# What moves the swing at threshold?

A long, undoped silicon body of thickness $t$ lies between two identical gates, each with oxide capacitance $C_{ox}$ per area. Which change raises the swing more: doubling the body thickness or doubling the charge at which threshold is read?

**Premises.** Electrons obey classical Boltzmann statistics; holes and bias-dependent trapped charge are omitted. $Q>0$ is the magnitude of the electron charge in the whole body per plan area. The drain voltage is far below $v=kT/q$ and the mobility is constant, so current is proportional to $Q$ and $S=dV_G/d\log_{10}Q$.

## Build the result

With $x=0$ at mid-body and $n=n_0e^{\psi/v}$, Poisson's equation $\psi''=(qn_0/\varepsilon)e^{\psi/v}$ has the symmetric solution

$$\psi=\psi_0-2v\ln\cos\frac{2bx}{t},\qquad b^2=\frac{qn_0t^2}{8\varepsilon v}e^{\psi_0/v},\quad 0<b<\frac{\pi}{2}.$$

Gauss's law at both surfaces gives $y\equiv Qt/(8\varepsilon v)=b\tan b$. The surface potential is therefore

$$\psi_s=\text{const}+2v\ln\frac{b}{\cos b}=\text{const}+v\ln y+v\ln\frac{2b}{\sin 2b}.$$

**Pause: what does the last term become at small $Q$?** It is $2vb^2/3+O(b^4)$, and $b^2=y+O(y^2)$, so it becomes $Qt/(12\varepsilon)+O(Q^2)$.

Each gate balances half the charge, so $V_G=V_{FB}+\psi_s+Q/(2C_{ox})$. Differentiation gives

$$S=\ln 10\left[v+Q\left(\frac{1}{2C_{ox}}+\frac{t}{12\varepsilon}\right)\right]+O(Q^2).$$

## Set the baseline

The oxide is 5 nm thick, with assumed relative permittivity 3.9. The body has an assumed thickness of 20 nm and relative permittivity 11.7 (compiled value, Ioffe Institute). At 300 K, the constant-current threshold is assumed to correspond to 2 × 10¹⁰ electrons per cm². The model gives:

- oxide term $Q/(2C_{ox})$: 2.32 mV
- body term $Qt/(12\varepsilon)$: 0.516 mV
- swing: 66.06 mV/decade

Solving $b\tan b=y$ numerically and differentiating without the expansion gives 66.04 mV/decade.

## Predict, then calculate

Change one item at a time and keep the others fixed. Decide each sign before reading on.

1. **Halve the oxide thickness.** $C_{ox}$ doubles, so the oxide term halves and $S$ falls.
2. **Double the body thickness.** The body term doubles, so $S$ rises.
3. **Double the threshold current.** $Q$ doubles, so both terms double and $S$ rises by more than in case 2.
4. **Heat to 350 K.** Hold the mobility and permittivities fixed. The same current then means the same $Q$, so only $v$ changes and $S$ rises.

| Change | New $S$ (mV/decade) | $\Delta S$ (mV/decade) |
|---|---:|---:|
| Oxide thickness halved | 63.38 | -2.67 |
| Body thickness doubled | 67.24 | 1.19 |
| Threshold current doubled | 72.58 | 6.53 |
| Temperature raised | 75.98 | 9.92 |

**Last prediction: does heating increase the departure from the ideal swing?** In mV/decade it stays the same, because $v$ cancels from the charge term. As a fraction of the ideal swing $v\ln 10$, it falls from 11.0 % to 9.40 %.

The swing $S$, to first order in $Q$, is plotted against the number of electrons per area at threshold for bodies 20 nm and 40 nm thick, with the oxide at 5 nm, the temperature at 300 K and the permittivities at their baseline values. Both lines start at the ideal swing, and the thicker body gives the steeper one. From the baseline, doubling the charge along the lower line raises $S$ more than stepping up to the line for the doubled thickness.

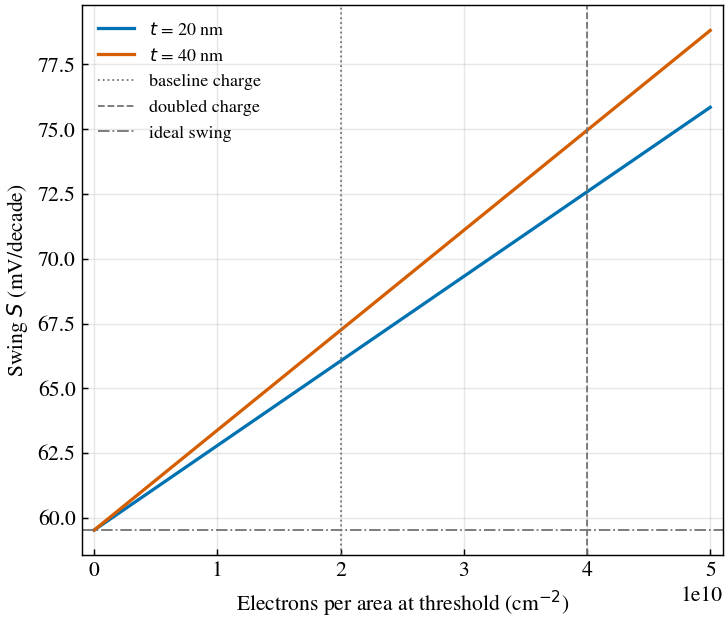

